# Underpotential shift from first-principles adsorption energies

A metal M is deposited on a foreign substrate S. A monolayer of M can be stable at potentials where bulk M dissolves. The shift between the two stability limits follows from the free energy of moving M from its bulk to the surface of S. In the setting treated here, M is lead, S is copper with a (111) surface, and the layer is used to mediate copper growth.

## 1. Conventions

- $e>0$ is the elementary charge. $U$ is the electrode potential against a fixed reference electrode in the same solution.
- The solution species is M$^{n+}$. For Pb$^{2+}$, $n=2$.
- A surface cell has fixed area and contains $N$ adatoms when covered.
- Energies are per cell or per atom, as stated. The underpotential shift is $\Delta U = U_{\rm upd}-U_{\rm eq}$, where $U_{\rm eq}$ is the equilibrium potential of bulk M and $U_{\rm upd}$ is the potential below which the layer is more stable than the bare surface. $\Delta U>0$ means deposition before bulk M forms.

## 2. Premises

1. Temperature $T$, pressure, $U$ and solution composition are fixed. The electrode exchanges electrons with the circuit and ions with the solution.
2. Bare and covered cells contain the same number of S atoms. M and S do not mix.
3. The layer is ordered, so it has no configurational entropy.
4. The grand free energy of each interface is that of the neutral surface in vacuum plus a term $W(U)$ for the double layer, solvent and adsorbed anions. $W(U)$ is the same for the bare cell and for every covered cell.
5. Pressure–volume terms and electronic entropy are set to zero. The vibrations of S are the same with and without the layer.

## 3. Ions and electrons referred to bulk metal

Raising $U$ by $dU$ lowers the energy of an electron in the electrode by $e\,dU$. Hence

$$\mu_e(U)=\mu_{\rm ref}-eU, \tag{1}$$

with $\mu_{\rm ref}$ fixed by the reference electrode.

At $U_{\rm eq}$ the reaction M$^{n+}+n\,e^-\rightleftharpoons$ M(bulk) is in equilibrium:

$$\mu_{\rm ion}+n\,\mu_e(U_{\rm eq})=\mu_{\rm b}. \tag{2}$$

Here $\mu_{\rm b}$ is the free energy per atom of bulk M. From (1), $\mu_e(U)=\mu_e(U_{\rm eq})-e(U-U_{\rm eq})$. Insert this and use (2):

$$\mu_{\rm ion}+n\,\mu_e(U)=\mu_{\rm b}-ne\,(U-U_{\rm eq}). \tag{3}$$

The left side is the free energy that one ion and its $n$ electrons have in their reservoirs. Equation (3) replaces it by a bulk-metal energy and a measurable potential difference. No solvation energy of the ion has to be calculated.

## 4. Formation free energy of the layer

Let $G_{\rm cov}$ and $G_{\rm bare}$ be the free energies of the neutral covered and bare cells. Forming the layer takes $N$ ions and $nN$ electrons. The term $W(U)$ cancels by premise 4, so the change of grand free energy per cell is

$$\Delta\Omega(U)=G_{\rm cov}-G_{\rm bare}-N\left[\mu_{\rm ion}+n\,\mu_e(U)\right]. \tag{4}$$

Define the free energy per atom for moving M from bulk to the surface:

$$g=\frac{G_{\rm cov}-G_{\rm bare}}{N}-\mu_{\rm b}. \tag{5}$$

Insert (3) into (4):

$$\Delta\Omega(U)=N\left[g+ne\,(U-U_{\rm eq})\right]. \tag{6}$$

**Charge.** The difference in electron number between the two cells is $-\partial\Delta\Omega/\partial\mu_e$ at fixed $\mu_{\rm ion}$. By (4) it equals $nN$. Each adatom therefore takes up $n$ electrons from the circuit: the discharge is complete. This is a consequence of the common $W(U)$. In terms of potential, $\partial\Delta\Omega/\partial U=neN$.

## 5. Stability limit

At fixed $T$, pressure, $U$ and composition, the stable state has the lowest grand free energy. The layer is stable against the bare surface when $\Delta\Omega<0$. Since $N>0$, equation (6) gives

$$U<U_{\rm upd}=U_{\rm eq}-\frac{g}{ne},\qquad \Delta U=-\frac{g}{ne}. \tag{7}$$

**Sign.** If $g<0$, M has a lower free energy on S than in its own bulk, and $\Delta U>0$. If $g>0$, the limit lies below $U_{\rm eq}$, and there is no underpotential layer of this structure.

**Bulk deposit.** By (3), moving an atom from solution to bulk M changes the free energy by $ne(U-U_{\rm eq})$. Above $U_{\rm eq}$ this is positive, so the cost of a bulk deposit grows in proportion to its thickness. For $g<0$ the interval $U_{\rm eq}<U<U_{\rm upd}$ thus favours the layer over the bare surface and excludes a thick deposit.

**Partial coverage.** Let the layer cover a fraction $\phi$ of a large surface, and let the island edges cost no free energy. The change per cell is then $\phi\,\Delta\Omega(U)$. It is linear in $\phi$, so its minimum lies at $\phi=0$ for $\Delta\Omega>0$ and at $\phi=1$ for $\Delta\Omega<0$. Under this added premise the equilibrium coverage jumps at $U_{\rm upd}$.

## 6. From total energies to $g$

Let $E_{\rm cov}$ and $E_{\rm bare}$ be the static total energies of the covered and bare slabs, without zero-point motion. $E_{\rm atom}$ and $E_{\rm b}$ are the energies of an isolated M atom and of an atom in static bulk M. Define the positive quantities

$$B=\frac{E_{\rm bare}+N E_{\rm atom}-E_{\rm cov}}{N},\qquad E_{\rm coh}=E_{\rm atom}-E_{\rm b}. \tag{8}$$

$B$ is the magnitude of the adsorption energy per adatom, and $E_{\rm coh}$ is the cohesive energy of M. Subtract:

$$E_{\rm coh}-B=\frac{E_{\rm cov}-E_{\rm bare}}{N}-E_{\rm b}. \tag{9}$$

The isolated atom has cancelled. This requires the same $E_{\rm atom}$ in both definitions.

Since $E_{\rm cov}$ belongs to the whole relaxed cell, $B$ includes the lateral interactions of the adatoms, the strain of the layer and the relaxation of the substrate.

Let $f_{\rm ads}$ and $f_{\rm b}$ be the vibrational free energies per M atom in the layer and in the bulk. By premise 5,

$$G_{\rm cov}-G_{\rm bare}=E_{\rm cov}-E_{\rm bare}+Nf_{\rm ads},\qquad \mu_{\rm b}=E_{\rm b}+f_{\rm b}.$$

With (5) and (9),

$$g=E_{\rm coh}-B+\delta f,\qquad \delta f=f_{\rm ads}-f_{\rm b}, \tag{10}$$

and with (7),

$$\boxed{\;\Delta U=\frac{B-E_{\rm coh}-\delta f}{ne}\;} \tag{11}$$

An error $\eta$ in $B-E_{\rm coh}$ shifts $\Delta U$ by $\eta/(ne)$.

## 7. Vibrational term

Further premise: each M atom vibrates as three independent harmonic oscillators. One oscillator with quantum $\varepsilon$ has levels $(j+\tfrac12)\varepsilon$, $j=0,1,2,\dots$. Its partition function is a geometric series:

$$z=\sum_{j=0}^{\infty}e^{-(j+1/2)\varepsilon/k_BT}
=\frac{e^{-\varepsilon/2k_BT}}{1-e^{-\varepsilon/k_BT}}
=\frac{1}{2\sinh(\varepsilon/2k_BT)}. \tag{12}$$

The free energy is $-k_BT\ln z=k_BT\ln[2\sinh(\varepsilon/2k_BT)]$.

An adatom has one mode normal to the surface, with quantum $\varepsilon_\perp$, and two parallel modes with quantum $\varepsilon_\parallel$. A bulk atom has three modes with quantum $\varepsilon_{\rm b}$. The factors of 2 cancel in the difference:

$$\delta f=k_BT\,\ln\frac{\sinh(\varepsilon_\perp/2k_BT)\,\sinh^2(\varepsilon_\parallel/2k_BT)}{\sinh^3(\varepsilon_{\rm b}/2k_BT)}. \tag{13}$$

When every $\varepsilon/k_BT$ tends to zero at fixed ratios of the quanta, $\sinh y$ may be replaced by $y$, and the logarithm tends to its classical value. This gives

$$\delta f_{\rm cl}=k_BT\,\ln\frac{\varepsilon_\perp\varepsilon_\parallel^2}{\varepsilon_{\rm b}^3}. \tag{14}$$

If $\varepsilon_\perp\varepsilon_\parallel^2<\varepsilon_{\rm b}^3$, then $\delta f_{\rm cl}<0$: softer modes on the surface raise $\Delta U$.

## 8. Several candidate layers

Equation (7) compares one layer with the bare surface. Now let candidates $k$ have $N_k$ adatoms in the same cell and free energies $g_k$. A double layer counts as one more candidate. Put $x=ne(U-U_{\rm eq})$. Then

$$\Delta\Omega_k=N_k(g_k+x). \tag{15}$$

**First layer to appear.** Lower $U$ from a high value. Candidate $k$ becomes negative in $\Delta\Omega$ at $x=-g_k$. The first to do so has the lowest $g_k$, that is, the lowest free energy *per atom*. Call it layer 1, and let $g_1<g_k$ for all others. The underpotential shift of the system is $-g_1/(ne)$.

**Sparser layers do not replace it.** Below its limit, $g_1+x<0$. For $N_k<N_1$,

$$N_k(g_k+x)>N_k(g_1+x)>N_1(g_1+x).$$

The first step uses $g_k>g_1$. The second uses $N_k<N_1$ and the negative bracket. A candidate with $N_k=N_1$ also loses, since $g_k>g_1$.

**Denser layers can replace it.** For $N_k>N_1$, equating $\Delta\Omega_k$ and $\Delta\Omega_1$ gives

$$x_{1k}=-\frac{N_kg_k-N_1g_1}{N_k-N_1},\qquad U_{1k}=U_{\rm eq}+\frac{x_{1k}}{ne}. \tag{16}$$

The denser layer is favoured below $U_{1k}$, because $\Delta\Omega_k-\Delta\Omega_1$ has the positive slope $N_k-N_1$ in $x$. The change happens above $U_{\rm eq}$ if $x_{1k}>0$, that is, if $N_kg_k<N_1g_1$. So the upper edge of the window is decided by the free energy per atom, and the stable candidate at $U_{\rm eq}$ by the free energy *per cell*.

Layer 1 is the stable candidate above bulk deposition for

$$U_{\rm lo}<U<U_{\rm upd},\qquad U_{\rm lo}=\max\left(U_{\rm eq},\,U_{1k}\right), \tag{17}$$

with the maximum taken over all denser candidates $k$.

## 9. Ion activity

Write $\mu_{\rm ion}=\mu^\circ+k_BT\ln a$, with $a$ the activity of M$^{n+}$. Solve (2) for the potential, using (1):

$$U_{\rm eq}=\frac{\mu^\circ+n\mu_{\rm ref}-\mu_{\rm b}}{ne}+\frac{k_BT}{ne}\ln a. \tag{18}$$

The free energy $g$ contains no ion term. A change of $a$ therefore moves $U_{\rm eq}$ and $U_{\rm upd}$ by the same amount and leaves $\Delta U$ unchanged.

## 10. The layer during substrate growth

Let S be deposited from S$^{m+}$, with bulk equilibrium potential $U_S$. Premises: the slab is thick, layer 1 stays on top with its structure unchanged, and complete S layers are added beneath it.

Adding $p$ atoms of S then raises both $G_{\rm cov}$ and $G_{\rm bare}$ by $p\mu_S$, where $\mu_S$ is the free energy per atom of bulk S. Their difference is unchanged. So are $g$ and $\Delta U$: the window (17) is the same after growth as before.

Equation (3), written for S, gives the change of grand free energy for the added atoms:

$$p\mu_S-p\left[\mu_S-me(U-U_S)\right]=p\,me\,(U-U_S). \tag{19}$$

It is negative for $U<U_S$. Growth of S beneath a stable layer 1, without a thick deposit of M, is thus thermodynamically allowed for

$$U_{\rm lo}<U<\min(U_{\rm upd},U_S). \tag{20}$$

## 11. Illustration: a model of a lead monolayer on Cu(111)

The energies, mode quanta and cell sizes below are assumed model parameters. The results belong to this model and are not data for lead or copper.

**Inputs.** $T=$ 298 K and $n=$ 2. The surface cell has an assumed 16 substrate atoms in its top layer. The assumed cohesive energy of the adsorbate metal is 2.0 eV. There are three candidate layers. The open layer has an assumed $N=$ 4 and an assumed $B=$ 2.20 eV. The compact layer has an assumed $N=$ 9 and an assumed $B=$ 2.30 eV. The compressed layer has an assumed $N=$ 12 and an assumed $B=$ 2.15 eV. The assumed mode quanta, equal for all three layers, are $\varepsilon_\perp=$ 9 meV, $\varepsilon_\parallel=$ 5 meV and $\varepsilon_{\rm b}=$ 7 meV.

**Vibrations.** Equation (13) gives $\delta f=$ −10.9 meV. The classical form (14) gives −10.8 meV, which differs by less than 1 %. The vibrational term contributes 5.43 mV to $\Delta U$.

**Layers.** Equations (10) and (7) give:

| Layer | $N$ | $B$ (eV) | $g$ (eV) | $-g/(ne)$ (V) | $Ng$ (eV per cell) |
|---|---|---|---|---|---|
| open | 4 | 2.20 | −0.211 | 0.105 | −0.843 |
| compact | 9 | 2.30 | −0.311 | 0.155 | −2.80 |
| compressed | 12 | 2.15 | −0.161 | 0.0804 | −1.93 |

The compact layer has the lowest $g$, so it appears first. Its coverage is 0.5625 adatoms per substrate surface atom, and its formation takes 1.125 electrons per substrate surface atom.

**Replacement.** By (16), the compressed layer would replace the compact one at $U-U_{\rm eq}=$ −0.145 V. This lies below $U_{\rm eq}$. Among the three candidates the compact layer therefore holds the whole window, and $U_{\rm lo}=U_{\rm eq}$.

The plot below shows $\Delta\Omega_k$ from (15) against $U-U_{\rm eq}$ for the three layers and the bare surface, at $T=$ 298 K and with the model parameters above. The lowest line marks the stable state. As $U$ is lowered, the compact layer is the first to fall below the bare surface, at 0.155 V, and it stays lowest until the compressed layer crosses it at −0.145 V.

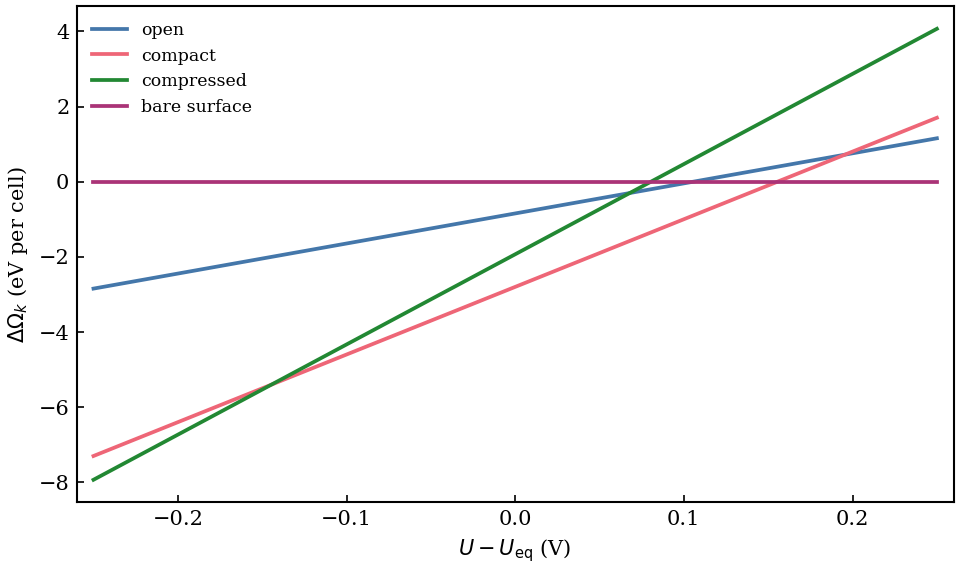

**Activity.** A tenfold decrease in the activity of the adsorbate ion lowers both edges of the window by 29.6 mV.

**Growth.** Take an assumed $U_S-U_{\rm eq}=$ 0.40 V. This exceeds the shift of the compact layer, so the upper limit in (20) is $U_{\rm upd}$.

**Sensitivity.** An assumed error of 0.05 eV in $B-E_{\rm coh}$ moves the shift by 25 mV.

**Result.** The underpotential shift of the model is

$\Delta U=$ 0.155 V,

and substrate growth beneath the compact layer is thermodynamically allowed for $0<U-U_{\rm eq}<$ 0.155 V.